\section*{Office hours: the Brews high-frequency capacitance}

\textbf{Student.} An inverted MOS surface is driven at high frequency. The electrons cannot be supplied during a period, so their number is fixed. Why don't I simply drop them from the capacitance?

\textbf{Lecturer.} A fixed number is one constraint on an integral. It leaves the electrons free to move in depth. Let us derive what that motion contributes.

Take a uniformly doped p-type semiconductor in $x>0$, with fully ionised acceptors of density $N_A$, Boltzmann statistics and no interface traps. Let $\psi(x)$ be the band bending, zero in the bulk and positive when the bands bend down. Write $\beta=q/k_BT$, $u=\beta\psi$, and $u_s>0$ for the surface value. The bulk densities are $p_0$ and $n_0$, with $p_0-n_0=N_A$ and $n_0p_0=n_i^2$. Define
\begin{equation}
r=\frac{n_0}{p_0},\qquad L_D=\sqrt{\frac{\varepsilon_s k_BT}{q^2p_0}} .
\end{equation}
The holes follow the signal in equilibrium with the bulk, so $p=p_0e^{-u}$. For the electrons I take
\begin{equation}
n=n_0+n_0e^{-v}\left(e^{u}-1\right),
\label{eq:n}
\end{equation}
where $v$ does not depend on $x$. The dc state is equilibrium, $v=0$.

\textbf{Student.} I object. A flat electron quasi-Fermi level should give $n=n_0e^{u-v}$. You have changed the law.

\textbf{Lecturer.} With your law, a nonzero $v$ would change the electron density throughout the bulk as well, although the inversion layer exchanges no electrons with it. Linearise mine about $v=0$:
\begin{equation}
\delta n=n_0\left[e^u\,\delta u-(e^u-1)\,\delta v\right]
=n_0e^u\left[\delta u-(1-e^{-u})\,\delta v\right].
\label{eq:dn}
\end{equation}
The local quasi-Fermi shift, in units of $k_BT/q$, is $(1-e^{-u})\delta v$. Where $e^u\gg1$ it equals $\delta v$ and is flat. In the bulk it goes to zero. That is the precise meaning of a flat ac quasi-Fermi level here. A positive $\delta v$ lowers the electron density.

\textbf{Student.} Fine. And the frequency?

\textbf{Lecturer.} It enters through two premises. The signal is slow enough for the electrons to level out within the layer and for the holes to follow. It is fast enough that generation, recombination and exchange with the bulk leave the total excess electron number unchanged.

\subsection*{Field and charge}

The charge density is
\begin{equation}
\rho=q(p-n-N_A)=-qp_0\left[1-e^{-u}+re^{-v}(e^u-1)\right].
\end{equation}
Poisson's equation, $\psi''=-\rho/\varepsilon_s$, becomes
\begin{equation}
\frac{d^2u}{dx^2}=\frac{1}{L_D^2}\left[1-e^{-u}+re^{-v}(e^u-1)\right].
\end{equation}
Multiply by twice $du/dx$ and integrate from the bulk, where $u$ and $du/dx$ vanish:
\begin{equation}
\left(\frac{du}{dx}\right)^2=2\left(\frac{F}{L_D}\right)^2,\qquad
F^2(u,v)=A(u)+re^{-v}B(u),
\label{eq:F}
\end{equation}
\begin{equation}
A=e^{-u}+u-1,\qquad B=e^u-u-1 .
\end{equation}

\textbf{Student.} You integrated as if $v$ were constant, but it oscillates.

\textbf{Lecturer.} It oscillates in time. At each instant it is constant in $x$, and the integration is over $x$. Since $e^z>1+z$ for $z\neq0$, both $A$ and $B$ are positive for $u>0$. So $F$ is real, we take it positive, and the decaying solution has
\begin{equation}
\frac{du}{dx}=-\frac{F\sqrt2}{L_D}.
\label{eq:slope}
\end{equation}
Gauss's law gives the semiconductor charge per area, $Q_s=-\sqrt2\,\varepsilon_sF(u_s,v)/(\beta L_D)$. With the convention $C_s=-dQ_s/d\psi_s$,
\begin{equation}
C_s=\frac{\sqrt2\,\varepsilon_s}{L_D}\,\frac{dF(u_s,v)}{du_s}.
\end{equation}
The derivative is total, because $v$ moves with $u_s$. Differentiate $F=\sqrt{F^2}$ by the chain rule and evaluate at $v=0$:
\begin{equation}
C_s=\frac{\varepsilon_s}{\sqrt2L_D}\,
\frac{1-e^{-u_s}+r(e^{u_s}-1)-r(e^{u_s}-u_s-1)\,\dfrac{dv}{du_s}}{F(u_s)} .
\label{eq:Cgeneral}
\end{equation}
From here on, $F(u)$ means $F(u,0)$.

\textbf{Student.} If I hold $v=0$, the last term disappears.

\textbf{Lecturer.} Yes, and that is the low-frequency capacitance: the electrons stay in equilibrium with the bulk. At high frequency we must find $dv/du_s$ from the fixed electron number.

\subsection*{The constraint}

By \eqref{eq:n} and \eqref{eq:slope}, the excess electron number per area is
\begin{equation}
N=\int_0^\infty(n-n_0)\,dx
=\frac{n_0L_D}{\sqrt2}\int_0^{u_s}\frac{e^{-v}(e^u-1)}{F(u,v)}\,du .
\label{eq:N}
\end{equation}

\textbf{Student.} Doesn't this blow up at $u=0$, where $F$ vanishes?

\textbf{Lecturer.} Expand. There $e^u-1\to u$ and $F\to u\sqrt{(1+r)/2}$ at $v=0$, so
\begin{equation}
\lim_{u\to0}\frac{e^u-1}{F(u)}=\sqrt{\frac{2}{1+r}} .
\label{eq:limit}
\end{equation}
The integrand is finite. Keep that limit, because it returns as a boundary term.

Now set $dN=0$. Changing $u_s$ moves the upper limit. Changing $v$ acts inside the integral, where
\begin{equation}
\left.\frac{\partial}{\partial v}\frac{e^{-v}}{F(u,v)}\right|_{v=0}
=-\frac{1}{F}+\frac{rB/2}{F^3}
=-\frac{A+rB/2}{F^3}.
\end{equation}
Therefore
\begin{equation}
\frac{e^{u_s}-1}{F(u_s)}\,du_s=J\,dv,\qquad
J=\int_0^{u_s}\frac{(e^u-1)(A+rB/2)}{F^3}\,du .
\label{eq:J}
\end{equation}
Define $D$ by
\begin{equation}
1+D=\frac{F(u_s)}{e^{u_s}-1}\,J,
\qquad\text{so that}\qquad
\frac{dv}{du_s}=\frac{1}{1+D}.
\label{eq:vprime}
\end{equation}

\textbf{Student.} You have renamed the unknown. Why split off a one?

\textbf{Lecturer.} Because $D=0$ means that the quasi-Fermi level follows the full ac band bending. So $D$ measures the departure from that. We isolate it by subtracting a total derivative from the integrand of $J$:
\begin{equation}
\frac{d}{du}\frac{e^u-1}{F}
=\frac{e^uF^2-\frac{1}{2}(e^u-1)\left[1-e^{-u}+r(e^u-1)\right]}{F^3}.
\end{equation}
Subtract, and collect the numerator over $F^3$. The part without an explicit $r$ is
\begin{equation}
-A+\frac{1}{2}(e^u-1)(1-e^{-u})=\sinh u-u .
\end{equation}
The coefficient of $r$ is
\begin{equation}
\frac{-(e^u+1)B+(e^u-1)^2}{2}=\frac{(u-2)e^u+u+2}{2} .
\end{equation}
The total derivative integrates to $(e^{u_s}-1)/F(u_s)$ minus the limit \eqref{eq:limit}. The first piece supplies the one in $1+D$, and what remains is
\begin{equation}
D=\frac{F(u_s)}{e^{u_s}-1}\left[\int_0^{u_s}
\frac{\sinh u-u+\frac{r}{2}\left[(u-2)e^u+u+2\right]}{F^3}\,du
-\sqrt{\frac{2}{1+r}}\,\right].
\label{eq:Dfull}
\end{equation}

\textbf{Student.} Could the numerator have been $\cosh u-1$ instead?

\textbf{Lecturer.} Check it at small $u$. That expression starts as $u^2/2$, while $F^3$ starts as $u^3$, so the integral would diverge logarithmically. Ours starts as $u^3/6$ and converges. The missing piece was the $-A$.

\subsection*{The capacitance}

Insert \eqref{eq:vprime} into \eqref{eq:Cgeneral}. The terms in $r$ combine as
\begin{equation}
r(e^{u_s}-1)-\frac{r(e^{u_s}-u_s-1)}{1+D}
=r\,\frac{(e^{u_s}-1)D+u_s}{1+D}.
\label{eq:combine}
\end{equation}
Now suppose that $D>0$ and that the surface is inverted strongly enough for three conditions to hold: $u_s\ll(e^{u_s}-1)D$; the explicit $r$ term in \eqref{eq:Dfull} contributes little to the integral; and the boundary term is small beside the integral. Dropping these three terms gives
\begin{equation}
C_s\simeq\frac{\varepsilon_s}{\sqrt2L_D}\,
\frac{1-e^{-u_s}+r(e^{u_s}-1)\dfrac{D}{1+D}}{F(u_s)},
\label{eq:Brews}
\end{equation}
\begin{equation}
D\simeq\frac{F(u_s)}{e^{u_s}-1}\int_0^{u_s}\frac{\sinh u-u}{F^3(u)}\,du .
\label{eq:D}
\end{equation}
This is the Brews result. The $r$ inside $F$ stays.

\textbf{Student.} I still find it odd. The total electron charge does not change, yet an electron term survives in the capacitance.

\textbf{Lecturer.} Look at the surface density. From \eqref{eq:dn} and \eqref{eq:vprime},
\begin{equation}
\delta n_s=n_0\,\frac{De^{u_s}+1}{1+D}\,\delta u_s .
\end{equation}
For $D>0$ and $\delta u_s>0$ the density at the surface rises. The total is fixed, so it must fall somewhere deeper. Electrons have shifted towards the interface, and the term with $D$ in \eqref{eq:Brews} carries that redistribution.

\subsection*{Silicon at the onset of strong inversion}

\textbf{Student.} Then give me a number.

\textbf{Lecturer.} Take p-type silicon with an acceptor density $N_A$ of 10¹⁵ $\mathrm{cm^{-3}}$ at 300 K. The static dielectric constant is 11.7 (300 K, compiled value, Ioffe Institute). For the intrinsic density $n_i$ I use an assumed model value of 10¹⁰ $\mathrm{cm^{-3}}$, so the results belong to this model. Define the onset of strong inversion by a surface electron density equal to the bulk hole density, $n_0e^{u_s}=p_0$. Then
\begin{equation}
u_s=\ln\frac1r=23.03,\qquad
\psi_s=\frac{k_BT}{q}\,u_s=0.595\ \mathrm{V}.
\end{equation}
The Debye length is $L_D=129$ nm, and $F(u_s)=4.80$. The integral in \eqref{eq:D} gives
\begin{equation}
D=0.0242,\qquad \frac{dv}{du_s}=\frac1{1+D}=0.976.
\end{equation}

\textbf{Student.} And the three terms you dropped?

\textbf{Lecturer.} Restoring them changes neither $D$ nor $C_s$ by more than a fraction 1.00 × 10⁻⁶ at this bias. The capacitance from \eqref{eq:Brews} is
\begin{equation}
C_s=12.1\ \mathrm{nF\,cm^{-2}} .
\end{equation}
Without the redistribution term, $D=0$, the same formula would give 11.8 $\mathrm{nF\,cm^{-2}}$. With the electrons in equilibrium with the bulk, $dv/du_s=0$, it would be 23.6 $\mathrm{nF\,cm^{-2}}$. So in this model the redistribution raises the high-frequency semiconductor capacitance by 2.4 percent, and the quasi-Fermi level follows 97.6 percent of the ac band bending.

Beyond the onset of strong inversion, the high-frequency capacitance from \eqref{eq:Brews} levels off, while the curve without redistribution keeps falling and the low-frequency curve climbs steeply. All three are plotted against the surface band bending $u_s$ for the same silicon, with $N_A$ fixed at 10¹⁵ $\mathrm{cm^{-3}}$, $n_i$ at 10¹⁰ $\mathrm{cm^{-3}}$ and the temperature at 300 K. The vertical line marks the onset, $u_s=\ln(1/r)$.

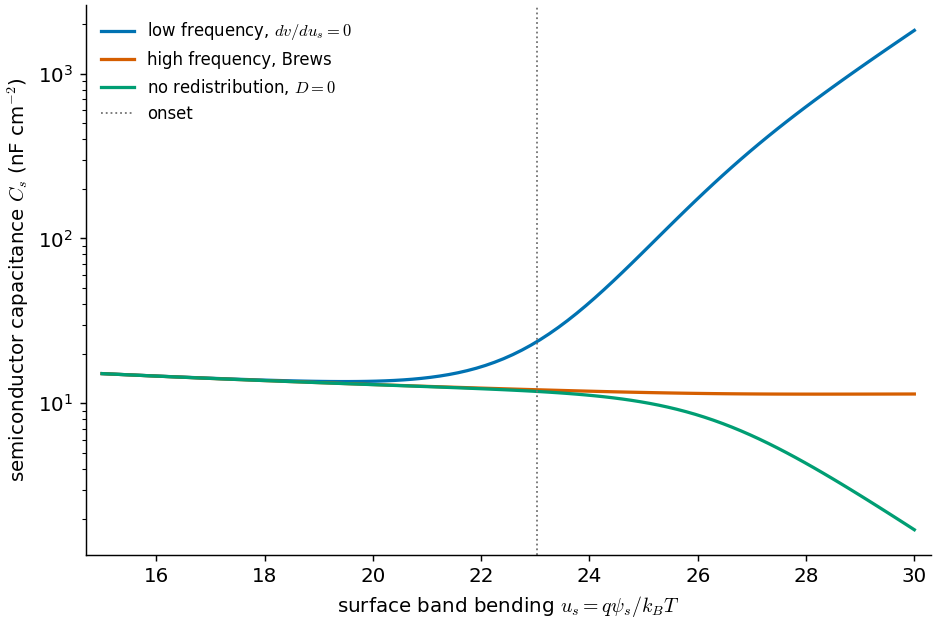

